\section{Thermodynamic criteria for upper and lower consolute points}
\label{app:consolute}

\subsection{Premises and definitions}

A binary liquid is held at fixed pressure. Let $x=x_2$ be the mole fraction of component 2 and $x_1=1-x$. The molar Gibbs energy of the homogeneous liquid is $g(x,T)$, and its molar enthalpy and entropy are $h$ and $s$, so that $g=h-Ts$. Subscripts $x$ and $T$ denote partial derivatives at fixed pressure. The derivation uses three premises.

\begin{enumerate}
\item The function $g$ is continuous for $0\le x\le 1$ and has continuous derivatives for $0<x<1$, to the orders used below.
\item At each temperature the equilibrium Gibbs energy is the convex envelope of $g$, that is, the greatest convex function of $x$ that nowhere exceeds $g$. An interval on which the envelope lies below $g$ is a miscibility gap. On it the envelope is a straight line, and its two ends are the coexisting compositions.
\item At the critical point $(x_c,T_c)$, with $0<x_c<1$, the curve $g(x,T_c)$ lies strictly above its tangent at $x_c$ for every $x\ne x_c$. Moreover $g_{xx}=0$ and $g_{xxxx}>0$ there.
\end{enumerate}

Splitting one mole of composition $x$ into two equal parts of compositions $x\pm\varepsilon$ changes the Gibbs energy by
\begin{equation}
\tfrac12\left[g(x+\varepsilon)+g(x-\varepsilon)\right]-g(x)=\tfrac12\,g_{xx}\,\varepsilon^2+O(\varepsilon^4).
\label{eq:split}
\end{equation}
A composition with $g_{xx}<0$ is therefore unstable and lies inside a gap. The curve $g_{xx}=0$ is the spinodal.

Premise 3 also fixes the third derivative. With $g_{xx}=0$ at $x_c$, the height of $g$ above its tangent is $g_{xxx}(x-x_c)^3/6$ to leading order, which would be negative on one side if $g_{xxx}$ were not zero. Hence
\begin{equation}
g_{xx}=0,\qquad g_{xxx}=0,\qquad g_{xxxx}>0\qquad\text{at }(x_c,T_c).
\label{eq:crit}
\end{equation}

The critical point is an \emph{upper} consolute point if, near it, a gap exists for $T<T_c$, closes onto $x_c$ as $T\to T_c$, and is absent for $T>T_c$. It is a \emph{lower} consolute point if the same holds with the two sides of $T_c$ exchanged.

\subsection{The sign of $h_{xx}$}

Since $g_T=-s$,
\begin{equation}
\frac{\partial}{\partial T}\frac{g}{T}=-\frac{s}{T}-\frac{g}{T^2}=-\frac{h}{T^2}.
\label{eq:gh}
\end{equation}
Two differentiations with respect to $x$ at fixed $T$ give
\begin{equation}
\frac{\partial}{\partial T}\frac{g_{xx}}{T}=-\frac{h_{xx}}{T^2}.
\label{eq:ghxx}
\end{equation}

Let $f(x,T)=g_{xx}/T$, which has the same sign as $g_{xx}$. By Eqs.~(\ref{eq:crit}) and (\ref{eq:ghxx}), at the critical point
\begin{equation}
f=0,\qquad f_x=0,\qquad f_{xx}=\frac{g_{xxxx}}{T_c}>0,\qquad f_T=-\frac{h_{xx}}{T_c^2}.
\label{eq:fder}
\end{equation}
Suppose $h_{xx}\ne0$ there. The implicit function theorem then gives a unique spinodal curve $T=T_s(x)$ near the critical point, with $T_s(x_c)=T_c$. Differentiating $f(x,T_s(x))=0$ once yields $f_x+f_TT_s'=0$, so $T_s'(x_c)=0$. A second differentiation yields
\begin{equation}
f_{xx}+2f_{xT}T_s'+f_{TT}(T_s')^2+f_TT_s''=0 .
\end{equation}
The two middle terms vanish at $x_c$, and therefore
\begin{equation}
T_s''(x_c)=-\frac{f_{xx}}{f_T}=\frac{T_c\,g_{xxxx}}{h_{xx}} .
\label{eq:Tspp}
\end{equation}

If $h_{xx}<0$, the spinodal has a strict local maximum at $x_c$. Also $f_T>0$, so near the critical point $g_{xx}$ is negative below the spinodal and positive above it. For $T$ slightly below $T_c$ an interval around $x_c$ is unstable, while for $T>T_c$ all compositions near $x_c$ have $g_{xx}>0$. If $h_{xx}>0$, the spinodal has a strict local minimum and $f_T<0$, so the two sides are exchanged.

\subsection{From the spinodal to the miscibility gap}

It remains to show that the gap behaves as the spinodal does. Take temperatures tending to $T_c$ from either side, and suppose that at each of them a gap with ends $\alpha<\beta$ contains a composition that tends to $x_c$. Pass to a subsequence along which the ends converge, $\alpha\to\alpha^*$ and $\beta\to\beta^*$, so that $\alpha^*\le x_c\le\beta^*$.

Assume $\alpha^*<\beta^*$. The straight segments of the envelopes then converge to a line $\ell$ that meets $g(x,T_c)$ at $\alpha^*$ and $\beta^*$ and does not exceed it between them. Let $t$ be the tangent at $x_c$. There are two cases.

\begin{itemize}
\item If $\alpha^*<x_c<\beta^*$, premise 3 gives $\ell>t$ at both ends, hence $\ell(x_c)>t(x_c)=g(x_c,T_c)$. This contradicts $\ell\le g$.
\item If $x_c$ is one of the ends, let $z$ be the other. Each envelope is convex and does not exceed $g$, so the extension of its straight segment beyond the gap does not exceed $g$ either. In the limit $\ell\le g$ on both sides of $x_c$, with equality at $x_c$. Hence $\ell=t$, and $g(z,T_c)=t(z)$ contradicts premise 3.
\end{itemize}

Thus $\alpha^*=\beta^*=x_c$. On the side of $T_c$ where an interval around $x_c$ is unstable, a gap exists and closes onto $x_c$. On the other side, both ends of such a gap would finally lie where $g_{xx}>0$. There $g$ is strictly convex, so a chord lies above it and cannot belong to the envelope; no such gap exists. This proves, for $h_{xx}\neq0$,
\begin{equation}
h_{xx}(x_c,T_c)<0:\ \text{upper},\qquad h_{xx}(x_c,T_c)>0:\ \text{lower}.
\label{eq:criterion}
\end{equation}
Since $g_{xx}=h_{xx}-Ts_{xx}=0$ at the critical point, $h_{xx}=T_cs_{xx}$, and the sign of $s_{xx}$ gives the same classification.

\subsection{The symmetric excess function}

Let the excess Gibbs energy be $G^E=RT\,A(T)\,x_1x_2$, with $A$ independent of composition. Terms linear in $x$ drop out of second derivatives, and
\begin{equation}
\frac{g_{xx}}{RT}=\frac{1}{x_1x_2}-2A .
\end{equation}
The first term has its minimum, 4, at $x=\tfrac12$. The critical conditions are therefore $x_c=\tfrac12$ and $A(T_c)=2$. At this value $g_{xx}\ge0$ with a single zero, so $g$ is strictly convex and premise 3 holds, the fourth derivative being $RT(2/x_1^3+2/x_2^3)>0$.

Ideal mixing has no enthalpy, so Eq.~(\ref{eq:gh}) applied to $G^E$ gives
\begin{equation}
H^E=-RT^2A'(T)\,x_1x_2,\qquad h_{xx}=2RT^2A'(T).
\label{eq:HE}
\end{equation}
A lower consolute point thus follows from $A'(T_c)>0$, which is equivalent to $H^E<0$. At $x=\tfrac12$ and $T=T_c$ one has $G^E=RT_c/2$, hence
\begin{equation}
S^E=\frac{H^E-G^E}{T_c}=\frac{H^E}{T_c}-\frac R2 .
\label{eq:SE}
\end{equation}
For $A'(T_c)\neq0$ the point is lower precisely when $H^E<0$, or equivalently $S^E<-R/2$, at $x=\tfrac12$. It is upper precisely when $H^E>0$, or equivalently $S^E>-R/2$.

\subsection{Extension to chain molecules}

Let component 1 be a solvent that occupies one lattice site per molecule, and component 2 a chain that occupies $N\ge1$ sites. One mole of mixture contains $v=1+(N-1)x$ moles of sites, and the site fraction of chains is $\phi=Nx/v$. Define the Gibbs energy and enthalpy per mole of sites, $\gamma=g/v$ and $\eta=h/v$. From $d\phi/dx=N/v^2$,
\begin{equation}
\gamma_\phi=\frac{v^2}{N}\,\frac{g_xv-gv_x}{v^2}=\frac{g_xv-gv_x}{N},\qquad
\gamma_{\phi\phi}=\frac{v^2}{N}\,\frac{g_{xx}v}{N}=\frac{v^3}{N^2}\,g_{xx}.
\label{eq:map}
\end{equation}
The same algebra gives $\eta_{\phi\phi}=(v^3/N^2)h_{xx}$. The factor is positive and independent of $T$, so stability and the criterion (\ref{eq:criterion}) keep their form with $\phi$, $\gamma$ and $\eta$. Straight lines in $x$ also become straight lines in $\phi$, because $x/v=\phi/N$ and $1/v=1-(N-1)\phi/N$. Tangents and gaps are thereby preserved.

The Flory--Huggins model, with an interaction parameter $\chi(T)$ independent of composition and chains of equal length, has the Gibbs energy of mixing per mole of sites
\begin{equation}
\frac{\Delta\gamma}{RT}=(1-\phi)\ln(1-\phi)+\frac{\phi}{N}\ln\phi+\chi(T)\,\phi(1-\phi).
\label{eq:FH}
\end{equation}
Its second derivative is
\begin{equation}
\frac{\gamma_{\phi\phi}}{RT}=\frac1{1-\phi}+\frac1{N\phi}-2\chi .
\end{equation}
Placing the first two terms over a common denominator and completing the square gives
\begin{equation}
\frac1{1-\phi}+\frac1{N\phi}=\left(1+\frac1{\sqrt N}\right)^2+\frac{\left[1-(1+\sqrt N)\phi\right]^2}{N\phi(1-\phi)} .
\label{eq:square}
\end{equation}
The last term is nonnegative and vanishes at one composition, so
\begin{equation}
\phi_c=\frac1{1+\sqrt N},\qquad \chi_c=\frac12\left(1+\frac1{\sqrt N}\right)^2 .
\label{eq:FHcrit}
\end{equation}
For $\chi\le\chi_c$ the function $\gamma$ is strictly convex and no gap exists. For $\chi>\chi_c$ there is one unstable interval, and it contains $\phi_c$. The fourth derivative $RT[2/(1-\phi)^3+2/(N\phi^3)]$ is positive, so premise 3 holds at $\chi=\chi_c$.

Let the superscript $r$ mark the contribution of the $\chi$ term. The logarithmic terms of $\Delta\gamma$ are proportional to $T$ and carry no enthalpy, whence
\begin{equation}
\eta^r=-RT^2\chi'(T)\,\phi(1-\phi),\qquad \eta_{\phi\phi}=2RT^2\chi'(T).
\label{eq:eta}
\end{equation}
Equation~(\ref{eq:FHcrit}) gives $\chi_c\phi_c(1-\phi_c)=1/(2\sqrt N)$. At the critical point the entropy from the $\chi$ term is therefore
\begin{equation}
\sigma^r=\frac{\eta^r}{T_c}-\frac{R}{2\sqrt N} .
\label{eq:sigma}
\end{equation}
A lower consolute point with $\chi'(T_c)\neq0$ has $\eta^r<0$ and $\sigma^r<-R/(2\sqrt N)$. For $N=1$ these are the conditions found from Eq.~(\ref{eq:SE}), with $\chi=A$.

\subsection{Closed loop}

Let
\begin{equation}
\chi(T)=a+\frac bT+c\,\ln\frac T{T_0},
\label{eq:chiT}
\end{equation}
where $T_0$ is a reference temperature and $b$ and $c$ are both negative. The derivative $\chi'=(cT-b)/T^2$ vanishes at $T_m=b/c>0$, is positive below $T_m$ and negative above it. The maximum is $\chi_m=a+c+c\ln(T_m/T_0)$. With $\theta=T/T_m$, substituting $b=cT_m$ gives
\begin{equation}
\chi=\chi_m+c\left(\frac1\theta-1+\ln\theta\right).
\label{eq:chitheta}
\end{equation}
The condition $\chi=\chi_c$ becomes
\begin{equation}
\frac1\theta-1+\ln\theta=\delta,\qquad \delta=\frac{\chi_m-\chi_c}{-c}.
\label{eq:loop}
\end{equation}
The left side has derivative $(\theta-1)/\theta^2$. It falls from infinity to zero on $0<\theta\le1$ and rises from zero to infinity on $\theta\ge1$. If $\chi_m>\chi_c$, there are thus exactly two roots, $\theta_L<1<\theta_U$.

A gap exists precisely for $T_L<T<T_U$, with $T_L=\theta_LT_m$ and $T_U=\theta_UT_m$. At $T_L$ the slope $\chi'$ is positive, so the point is lower; at $T_U$ it is negative, so the point is upper. The gap closes onto $\phi_c$ at both temperatures, and the coexistence curve is a closed loop. Setting $N=1$ and $\chi=A$ gives the corresponding condition $A_m>2$ for the symmetric excess function, where $A_m$ is the maximum of $A$.

\subsection{Numerical illustration: a model of poly(ethylene oxide) in water}

Let water be component 1 and poly(ethylene oxide) component 2, described by Eqs.~(\ref{eq:FH}) and (\ref{eq:chiT}) at a fixed pressure assumed to keep the mixture liquid throughout the loop. All parameters are assumed: $N=1000$ sites per chain, $c=-3$, $T_m=450$~K and $\chi_m=0.56$. With the choice $T_0=T_m$, these values correspond to $a=3.56$ and $b=-1350$~K.

Equation~(\ref{eq:FHcrit}) gives $\phi_c=0.0307$ and $\chi_c=0.5321$. Since $\chi_m>\chi_c$, the model has a closed loop, with $\delta=0.00929$ in Eq.~(\ref{eq:loop}). The two roots are $\theta_L=0.8752$ and $\theta_U=1.150$. Equation~(\ref{eq:eta}) with $b=cT_m$ gives
\begin{equation}
\eta^r=Rc\,(T_m-T)\,\phi_c(1-\phi_c),\qquad \eta_{\phi\phi}=-2Rc\,(T_m-T)
\end{equation}
at the critical composition. The results, per mole of sites, are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Lower point & Upper point\\
\hline
$T_c$ (K) & 394 & 517\\
$\eta_{\phi\phi}$ (J\,mol$^{-1}$) & 2802 & -3360\\
$\eta^r$ (J\,mol$^{-1}$) & −41.6 & 49.9\\
$\sigma^r$ (J\,mol$^{-1}$\,K$^{-1}$) & −0.237 & −0.0350\\
\hline
\end{tabular}
\end{center}

The entropy threshold is $-R/(2\sqrt N)=-0.131$~J\,mol$^{-1}$\,K$^{-1}$. At the lower point $\eta^r$ is negative and $\sigma^r$ lies below the threshold; at the upper point $\eta^r$ is positive and $\sigma^r$ lies above it. The model mixture is therefore miscible in all proportions below 394~K and above 517~K, and has a miscibility gap between these temperatures.

The condition $\chi(T)=\chi_c$, which leads to Eq.~(\ref{eq:loop}), is shown graphically for $N=1000$, $c=-3$, $T_m=450$~K and $\chi_m=0.56$. The curve $\chi(T)$ crosses the critical value $\chi_c$ upwards at the lower consolute temperature $T_L$ and downwards at the upper one, $T_U$. Between the crossings it lies above $\chi_c$, and there the mixture has a gap.

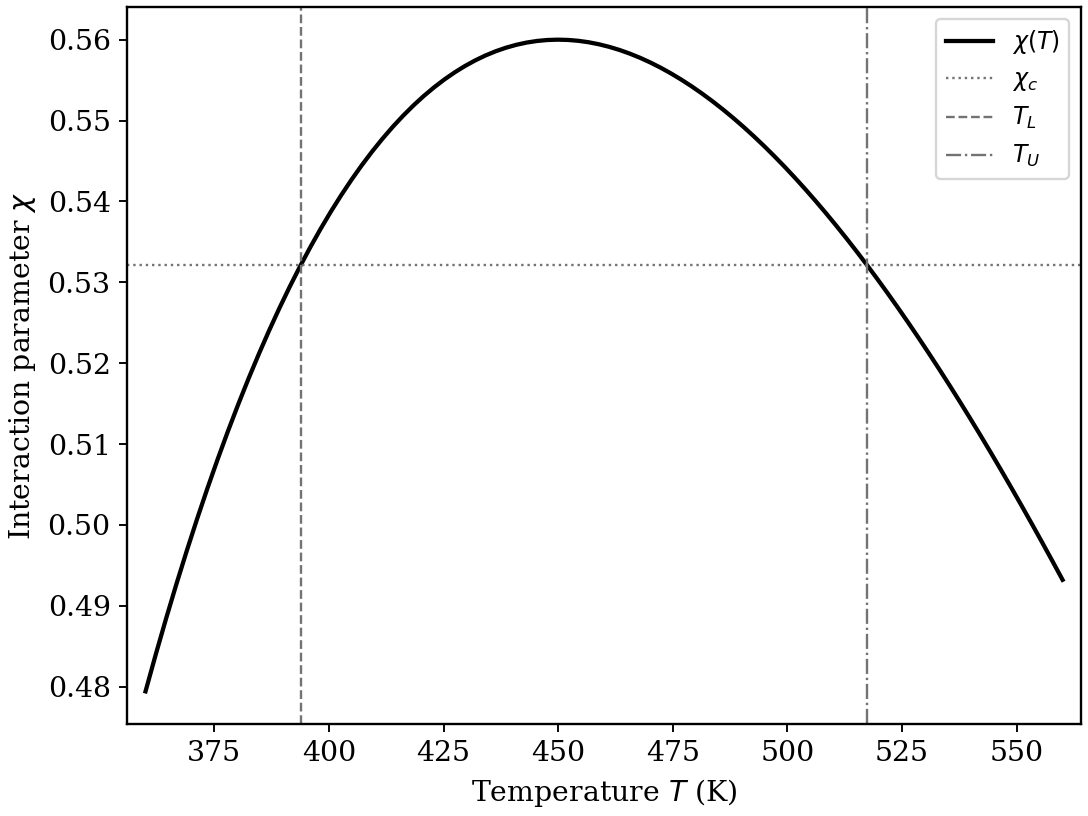

